# Lieb–Wu equations of the Hubbard ring

## Model and result

Take a ring of $L\ge 3$ sites with one orbital per site. It holds $N$ electrons, $M$ of them with spin down, and $2M\le N$. The Hamiltonian is

$$H=-t\sum_{x=1}^{L}\sum_{\sigma}\left(c^\dagger_{x\sigma}c_{x+1,\sigma}+c^\dagger_{x+1,\sigma}c_{x\sigma}\right)+U\sum_{x=1}^{L} n_{x\uparrow}n_{x\downarrow},$$

with $t>0$, $U>0$ and site $L+1$ identified with site 1. Lengths are counted in lattice spacings, so wave numbers are pure numbers. We write

$$u=\frac{U}{4t},\qquad s_j=\sin k_j .$$

We construct eigenstates from $N$ wave numbers $k_j$ and $M$ spin rapidities $\Lambda_a$ that obey

$$e^{ik_jL}=\prod_{a=1}^{M}\frac{\Lambda_a-s_j-iu}{\Lambda_a-s_j+iu},\tag{1}$$

$$\prod_{j=1}^{N}\frac{\Lambda_a-s_j-iu}{\Lambda_a-s_j+iu}=\prod_{b\ne a}\frac{\Lambda_a-\Lambda_b-2iu}{\Lambda_a-\Lambda_b+2iu},\tag{2}$$

and their energy is $E=-2t\sum_j\cos k_j$.

For real roots, and with $\arctan$ between $-\pi/2$ and $\pi/2$, the logarithms read

$$k_jL=2\pi I_j-\sum_{a}2\arctan\frac{s_j-\Lambda_a}{u},\tag{3}$$

$$\sum_j2\arctan\frac{\Lambda_a-s_j}{u}=2\pi J_a+\sum_b2\arctan\frac{\Lambda_a-\Lambda_b}{2u}.\tag{4}$$

$I_j$ is an integer for even $M$ and half an odd integer for odd $M$. $J_a$ is an integer for odd $N-M$ and half an odd integer for even $N-M$.

## Common starting point

Both routes need the same description of a state, so we fix it once. Write

$$|\Psi\rangle=\sum_{x,\sigma}\psi(x_1\ldots x_N;\sigma_1\ldots\sigma_N)\,c^\dagger_{x_1\sigma_1}\cdots c^\dagger_{x_N\sigma_N}|0\rangle,$$

where $\psi$ changes sign when two electrons exchange position and spin together. Its values $f$ in the sector $x_1\le\cdots\le x_N$ therefore fix it everywhere. In this sector we set

$$f(x;\sigma)=\sum_P \mathrm{sgn}(P)\,A_P(\sigma_1\ldots\sigma_N)\exp\Big(i\sum_jk_{Pj}x_j\Big),\tag{5}$$

where $P$ runs over the permutations of $1\ldots N$. When no two electrons share a site, each plane wave solves the Schrödinger equation with $E=-2t\sum_j\cos k_j$. Two sets of conditions on $A_P$ remain.

**Contact.** Suppose electrons $j$ and $j+1$ meet. Let $P'$ be $P$ with the entries $a=Pj$ and $b=P(j+1)$ exchanged. The terms $P$ and $P'$ depend on the other coordinates in the same way, so it suffices that each such pair of terms solves the two-electron contact problem. If several sites are doubly occupied, the contact corrections add, one for each site. Three electrons on one site give no condition, because an antisymmetric function of three two-valued spins vanishes.

**Ring closure.** Move the first electron once round the ring. It becomes the last in order, and reordering costs $(-1)^{N-1}$:

$$f(x_1\ldots x_N;\sigma_1\ldots\sigma_N)=(-1)^{N-1}f(x_2\ldots x_N,x_1+L;\sigma_2\ldots\sigma_N,\sigma_1).$$

Let $PC=(P2,\ldots,PN,P1)$. Its sign relative to $P$ is also $(-1)^{N-1}$, so comparing plane waves gives

$$A_P(\sigma_1\ldots\sigma_N)=e^{ik_{P1}L}A_{PC}(\sigma_2\ldots\sigma_N,\sigma_1).\tag{6}$$

## Route 1: an explicit scalar wave function

This route matches the wave function at contact, writes every amplitude as a sum of products of fractions, and inserts it into the ring condition.

### Matching at contact

Let $f(m,n)$ be the two relevant terms of $f$ with the pair at $x+m$ and $x+n$. Let $\Pi$ exchange the two spins, and write $A=A_P$, $A'=A_{P'}$. Up to a common factor,

$$f(m,n)=A\,e^{i(k_am+k_bn)}-A'e^{i(k_bm+k_an)} .$$

At $m=n=0$ the two orderings describe the same point, so $f(0,0)=-\Pi f(0,0)$. For spin triplets, $\Pi=1$, this gives $A'=A$. The function vanishes at contact and the Schrödinger equation there reads $0=0$.

For the singlet, $\Pi=-1$, the equation at contact is

$$-2t\,[f(-1,0)+f(0,1)]+Uf(0,0)=\varepsilon f(0,0),$$

with $\varepsilon=-2t(\cos k_a+\cos k_b)$. The plane waves in $f$, continued to all $m,n$, also satisfy

$$-t\,[f(-1,0)+f(0,1)+f(1,0)+f(0,-1)]=\varepsilon f(0,0).$$

Subtract the second equation from the first and divide by $t$:

$$f(1,0)+f(0,-1)-f(-1,0)-f(0,1)+4u f(0,0)=0 .$$

Inserting the exponentials turns this into

$$2i(s_a-s_b)(A+A')+4u(A-A')=0,\qquad A'=\frac{2iu-(s_a-s_b)}{2iu+(s_a-s_b)}\,A .$$

One formula covers singlet and triplet:

$$A_{P'}=\frac{2iu+(s_a-s_b)\Pi}{s_a-s_b+2iu}\,A_P .\tag{7}$$

### One spin down

Name a spin configuration by the places $y_1<\cdots<y_M$ of the down spins in the order of the electrons. For $M=1$ try

$$F_P(\Lambda,y)=\frac{1}{\Lambda-s_{Py}+iu}\prod_{l=1}^{y-1}w_{Pl}(\Lambda),\qquad w_j(\Lambda)=\frac{\Lambda-s_j-iu}{\Lambda-s_j+iu}.$$

If $y$ is neither $j$ nor $j+1$, $F_P$ is symmetric in $a$ and $b$. This is what (7) asks for two up spins, where $\Pi=1$.

For $y=j$, drop the common product over $l<j$. Condition (7) becomes

$$\frac{1}{\Lambda-s_b+iu}=\frac{1}{s_a-s_b+2iu}\left[\frac{2iu}{\Lambda-s_a+iu}+\frac{(s_a-s_b)(\Lambda-s_a-iu)}{(\Lambda-s_a+iu)(\Lambda-s_b+iu)}\right].$$

Over the common denominator, the bracket has the numerator

$$2iu(\Lambda-s_b+iu)+(s_a-s_b)(\Lambda-s_a-iu)=(s_a-s_b+2iu)(\Lambda-s_a+iu),$$

so the condition holds. For $y=j+1$ use the sum of both components, which (7) leaves unchanged. That sum is

$$\frac{2\Lambda-s_a-s_b}{(\Lambda-s_a+iu)(\Lambda-s_b+iu)},$$

which is symmetric in $a$ and $b$, as required.

### Several spins down

Superpose products over all permutations $R$ of the rapidities:

$$A_P(y_1\ldots y_M)=\sum_R g_R\prod_{l=1}^{M}F_P(\Lambda_{Rl},y_l).\tag{8}$$

If at most one down spin sits at $j$ or $j+1$, the one-spin result applies to each term. If both places are down, $\Pi=1$ and the amplitude must be symmetric in $a$ and $b$. Terms whose $R$ differ by exchanging the two rapidities involved, say $\Lambda_1$ and $\Lambda_2$, combine to a symmetric factor times

$$g_{12}(\Lambda_2-s_a-iu)(\Lambda_1-s_b+iu)+g_{21}(\Lambda_1-s_a-iu)(\Lambda_2-s_b+iu).$$

Subtract the same expression with $a$ and $b$ exchanged. The difference is

$$(s_a-s_b)\,[\,g_{12}(\Lambda_2-\Lambda_1-2iu)+g_{21}(\Lambda_1-\Lambda_2-2iu)\,],$$

and it vanishes for

$$g_R=\prod_{l<m}\frac{\Lambda_{Rl}-\Lambda_{Rm}-2iu}{\Lambda_{Rl}-\Lambda_{Rm}} .$$

### Closing the ring

Insert (8) into (6), first with $\sigma_1$ up. Every $y_l$ exceeds 1, and $F_P(\Lambda,y)=w_{P1}(\Lambda)F_{PC}(\Lambda,y-1)$. Hence

$$e^{ik_{P1}L}=\prod_a w_{P1}(\Lambda_a),$$

which is (1).

Now let $\sigma_1$ be down, so that $y_1=1$. On the right of (6) this spin sits at place $N$, where

$$F_{PC}(\Lambda,N)=\frac{F_P(\Lambda,1)}{w_{P1}(\Lambda)}\prod_{j=1}^{N}w_j(\Lambda).$$

Pair the term $R$ on the left with $RC=(R2,\ldots,RM,R1)$ on the right. They agree if

$$g_R\prod_{l\ge2}w_{P1}(\Lambda_{Rl})=e^{ik_{P1}L}\,\frac{g_{RC}}{w_{P1}(\Lambda_{R1})}\prod_jw_j(\Lambda_{R1}).$$

Equation (1) removes all factors $w_{P1}$. What is left is

$$\prod_jw_j(\Lambda_{R1})=\frac{g_R}{g_{RC}}=\prod_{b\ne R1}\frac{\Lambda_{R1}-\Lambda_b-2iu}{\Lambda_{R1}-\Lambda_b+2iu}.$$

Since $R1$ can be any index, this is (2).

## Route 2: resolvent and monodromy algebra

This route starts again from (5) and (6). It finds the two-electron amplitude from a lattice Green function and treats the spins with operators, so it needs no explicit spin wave function.

### Two-electron scattering

In a singlet the orbital function is even under exchange. With $K=k_a+k_b$, $q=(k_a-k_b)/2$ and $x=x_1-x_2$, write it as $e^{iK(x_1+x_2)/2}\chi(x)$. The relative motion has hopping $\tau=2t\cos(K/2)$, energy $\varepsilon=-2\tau\cos q$ and the potential $U\delta_{x0}$. Its free Green function is

$$G(x)=\int_{-\pi}^{\pi}\frac{dp}{2\pi}\,\frac{e^{ipx}}{\varepsilon+2\tau\cos p}=\frac{e^{iq|x|}}{2i\tau\sin q},$$

where $q$ has a positive imaginary part that is then taken to zero. Because $2\cos(K/2)\sin q=s_a-s_b$, we have $G(0)=1/[2it(s_a-s_b)]$.

The even solution is

$$\chi(x)=\cos qx+UG(x)\chi(0),\qquad \chi(0)=\frac{1}{1-UG(0)} .$$

For $x<0$, the ratio of the coefficient of $e^{-iqx}$ to that of $e^{iqx}$ is

$$\frac{1+UG(0)}{1-UG(0)}=\frac{s_a-s_b-2iu}{s_a-s_b+2iu}.$$

At given $K$ and $q$ the equation at $x=0$ fixes this ratio for every even solution, so it is a local property and holds on the ring too. A triplet has an odd orbital function, $\sin qx$, which vanishes at contact and gives the ratio $-1$.

Now attach each spin to its wave number instead of its place in the order:

$$\Phi_P(\tau_1\ldots\tau_N)=A_P(\tau_{P1}\ldots\tau_{PN}).$$

The sign in (5) and this relabelling each contribute a factor $-1$ for the singlet. For the triplet the sign in (5) turns the ratio $-1$ into $+1$. Therefore

$$\Phi_{P'}=S_{ab}\Phi_P,\qquad S_{ab}=\frac{s_a-s_b+2iu\,\Pi_{ab}}{s_a-s_b+2iu}.\tag{9}$$

### Consistency and the ring

A permutation can be reached by different chains of exchanges. All chains give the same $\Phi_P$ because

$$S_{ab}S_{ba}=1,\qquad S_{ab}S_{ac}S_{bc}=S_{bc}S_{ac}S_{ab}.$$

The first identity follows from $\Pi_{ab}^2=1$. The second, the Yang–Baxter equation, follows by multiplying out with $\Pi_{ab}\Pi_{ac}=\Pi_{bc}\Pi_{ab}=\Pi_{ac}\Pi_{bc}$ and the reversed products.

In this labelling (6) reads $\Phi_P=e^{ik_{P1}L}\Phi_{PC}$. Cyclic rotations thus change $\Phi$ by a number alone. Let $\Phi$ belong to the identity permutation. Moving electron $j$ past all the others gives, for each $j$,

$$S_{j,j-1}\cdots S_{j1}\,S_{jN}\cdots S_{j,j+1}\,\Phi=e^{-ik_jL}\Phi .\tag{10}$$

### Transfer matrix

Add an auxiliary spin 0 and define

$$T(\lambda)=R_{0N}(\lambda-s_N)\cdots R_{01}(\lambda-s_1),\qquad R_{0j}(z)=\frac{z+2iu\,\Pi_{0j}}{z+2iu}.$$

At $\lambda=s_j$ the factor $R_{0j}$ becomes $\Pi_{0j}$. Taking the trace over spin 0 then yields the operator in (10), so

$$\mathrm{tr}_0T(s_j)\,\Phi=e^{-ik_jL}\Phi .$$

Write $T$ as a $2\times2$ matrix in spin 0 with rows $(\alpha,\beta)$ and $(\gamma,\delta)$. The Yang–Baxter equation, applied site by site, gives for the entries

$$(\lambda-\mu)[T_{ij}(\lambda),T_{kl}(\mu)]=2iu\,[T_{kj}(\mu)T_{il}(\lambda)-T_{kj}(\lambda)T_{il}(\mu)].$$

Suitable choices of the indices show that the $\beta$ commute among themselves and that

$$\alpha(\lambda)\beta(\mu)=\frac{\mu-\lambda+2iu}{\mu-\lambda}\beta(\mu)\alpha(\lambda)-\frac{2iu}{\mu-\lambda}\beta(\lambda)\alpha(\mu),$$

$$\delta(\lambda)\beta(\mu)=\frac{\lambda-\mu+2iu}{\lambda-\mu}\beta(\mu)\delta(\lambda)-\frac{2iu}{\lambda-\mu}\beta(\lambda)\delta(\mu).$$

On the state $|\Uparrow\rangle$ with all spins up, $\gamma$ gives zero, $\alpha$ gives 1, and $\delta$ gives

$$d(\lambda)=\prod_j\frac{\lambda-s_j}{\lambda-s_j+2iu}.$$

Each $\beta$ turns one spin down, so we take $\Phi=\beta(v_1)\cdots\beta(v_M)|\Uparrow\rangle$. Carry $\alpha+\delta$ through to the right. The first terms of the exchange relations reproduce $\Phi$ with the eigenvalue

$$\prod_b\frac{v_b-\lambda+2iu}{v_b-\lambda}+d(\lambda)\prod_b\frac{\lambda-v_b+2iu}{\lambda-v_b}.$$

The remaining terms have some $\beta(v_a)$ replaced by $\beta(\lambda)$. To find their coefficient, put $\beta(v_a)$ first, use the second term once and the first terms thereafter. The coefficients from $\alpha$ and $\delta$ cancel if

$$d(v_a)=\prod_{b\ne a}\frac{v_a-v_b-2iu}{v_a-v_b+2iu}.$$

Set $v_a=\Lambda_a-iu$. This condition becomes (2). Since $d(s_j)=0$, the eigenvalue at $\lambda=s_j$ is

$$e^{-ik_jL}=\prod_a\frac{\Lambda_a-s_j+iu}{\Lambda_a-s_j-iu},$$

and its inverse is (1).

## From products to quantum numbers

For real $z$,

$$\frac{z-iu}{z+iu}=-e^{2i\arctan(z/u)} .$$

The right side of (1) has $M$ such factors, so its sign is $(-1)^M$. The logarithm gives (3) with $e^{2\pi iI_j}=(-1)^M$. In (2) the left side carries $(-1)^N$ and the right side $(-1)^{M-1}$. Hence $e^{2\pi iJ_a}=(-1)^{N-M+1}$, and the parity rules follow.

## Ten donors at half filling

Consider a model ring of ten donor sites in a doped semiconductor, with one orbital and one electron per donor. We assume $t=$ 5 meV and $U=$ 30 meV, so $u=$ 1.5. The numbers below belong to this model.

For zero total spin projection, $L=N=10$ and $M=5$. Since $M$ is odd, the $I_j$ are half odd integers, and we take $\pm1/2,\ldots,\pm9/2$. Since $N-M$ is odd, the $J_a$ are integers, and we take $-2,\ldots,2$. Equations (3) and (4) keep their form when all roots and quantum numbers change sign, so we look for roots in pairs $\pm k$ and $\pm\Lambda$, with $\Lambda=0$ for $J=0$. Seven unknowns remain:

| Quantum number | Root |
|---|---|
| $I=1/2$ | $k=$ 0.2195 |
| $I=3/2$ | $k=$ 0.6741 |
| $I=5/2$ | $k=$ 1.179 |
| $I=7/2$ | $k=$ 1.787 |
| $I=9/2$ | $k=$ 2.608 |
| $J=1$ | $\Lambda=$ 0.7954 |
| $J=2$ | $\Lambda=$ 2.031 |

The energy of this state is $E=-4t\sum_{k>0}\cos k=$ −21.27 meV, and its total wave number is zero.

How far do the spin rapidities shift the wave numbers from the equally spaced values $2\pi I/L$? The plot shows $I$ from equation (3) as a continuous function of $k$, with $L=10$, $u=$ 1.5 and the rapidities fixed at their values in the table, beside the straight line $I=kL/2\pi$ that remains without the arctangent terms. All five positive roots lie to the left of this line, so each $k$ is smaller than $2\pi I/L$, and the shift is largest for $I=7/2$, where $k$ is 1.787 instead of 2.199.

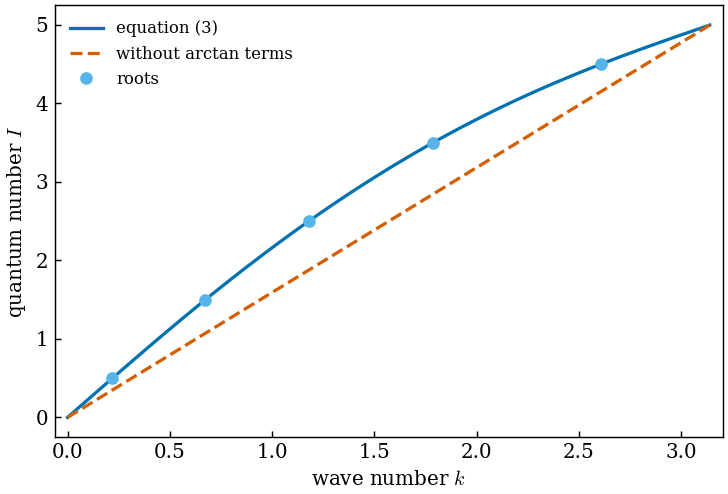

### A check you can repeat on four sites

Keep $t$ and $U$, and take $L=N=4$, $M=2$. Now the $I_j$ are integers and the $J_a$ half odd integers. For $I=0,2,\pm1$ and $J=\pm1/2$ the roots are $k=0,\pi,\pm\kappa$ and $\pm\Lambda$, with

$$4\kappa=2\pi-2\arctan\frac{\sin\kappa-\Lambda}{u}-2\arctan\frac{\sin\kappa+\Lambda}{u},$$

$$\arctan\frac{\Lambda}{u}+\arctan\frac{\Lambda-\sin\kappa}{u}+\arctan\frac{\Lambda+\sin\kappa}{u}=\frac{\pi}{2}.$$

They give $\kappa=$ 1.150, $\Lambda=$ 1.014 and $E=-4t\cos\kappa=$ −8.1730 meV. Diagonalising $H$ in the 36 states with two up and two down electrons gives the lowest level −8.1730 meV.

## What each route assumes

**Both routes** assume nearest-neighbour hopping, on-site repulsion, periodic closure and the plane-wave form (5). They show that roots of (1) and (2) give an eigenstate if the constructed wave function is nonzero.  The forms (3) and (4) also assume real roots.

**Route 1** assumes

- the product form (8) for the spin amplitudes;
- distinct $\Lambda_a$, so that $g_R$ is finite;
- nonzero denominators $\Lambda_a-s_j+iu$ and $s_a-s_b+2iu$.

It uses neither the Yang–Baxter equation nor a transfer matrix.

**Route 2** assumes

- real $k_j$ with different sines in the scattering step, with equal sines reached as a limit of (9);
- a spin state built by $\beta$ operators on the fully polarised state;
- distinct $v_a$, so that the exchange relations are finite.

It uses neither the matching condition (7) nor the amplitudes (8).